A positron moves in a one-dimensional model crystal: a row of identical square wells, each 3 Å wide and of depth $V_0$, repeated with period $L$. The potential is zero between the wells. The energies come from the exact Bloch condition for this fixed potential.

**Task.** Let $P$ be the probability of finding the positron inside a well. It isn't plotted. Using only the shapes of the three curves in panel (b), order the states by $P$ at $V_0 = 3$ eV. Then estimate $P$ for each, and the mean kinetic energy at $\Gamma$ and X.

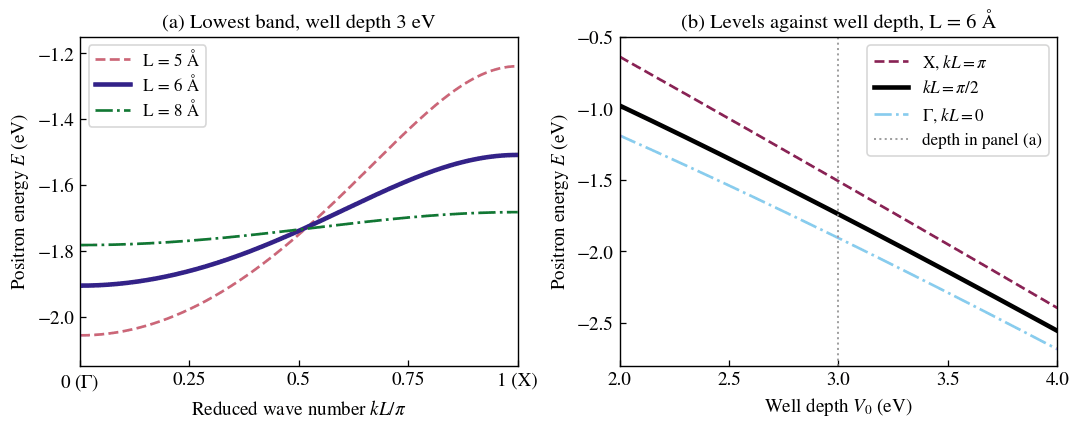

**Order.** Follow the vertical gap between the dashed and the light blue curve from left to right. It narrows, so the X level falls faster than the $\Gamma$ level, and the black curve has an intermediate slope. The Hamiltonian contains $V_0$ only as $-V_0$ inside the wells, so the Hellmann–Feynman theorem gives, at fixed $k$ and $L$,

$$P = -\frac{\partial E}{\partial V_0}.$$

Steeper descent means more weight in the well: $P_X > P_{\pi/2} > P_\Gamma$. The state with the highest energy is the one most concentrated in the wells.

**Size.** The curves bend only slightly, so a chord across the whole panel, centred on the dotted line, serves as the tangent there. For X the energy drops from about $-0.64$ to $-2.40$ eV while the depth grows by 2 eV, so $P_X \approx 1.76/2 = 0.88$. The same construction on the light blue curve gives $P_\Gamma \approx 0.75$.

**Kinetic energy.** The mean potential energy is $-V_0P$, hence $\langle T\rangle = E + V_0P$. With the levels read at the dotted line,

- X: $-1.51 + 3 \times 0.88 \approx 1.1$ eV
- $\Gamma$: $-1.91 + 3 \times 0.75 \approx 0.3$ eV

This explains the order of the energies. The X state has the lower potential energy, but its wave function must change sign from one well to the next and so passes through zero in the middle of each barrier. The $\Gamma$ state keeps its sign and is flat there. The kinetic cost at X outweighs the gain from sitting deeper in the wells.

**The black curve is yours.** Before taking its slope, look at the middle of panel (a). Near $kL = \pi/2$ the energy hardly depends on the spacing of the wells, because the leading shift from overlap between neighbours varies as $\cos kL$ and vanishes there. The black curve in (b) therefore closely follows the level of a single isolated well, and its chord estimates that well's $P$, although the calculation never removed the neighbours. Check your result against the exact isolated-well value, 0.79.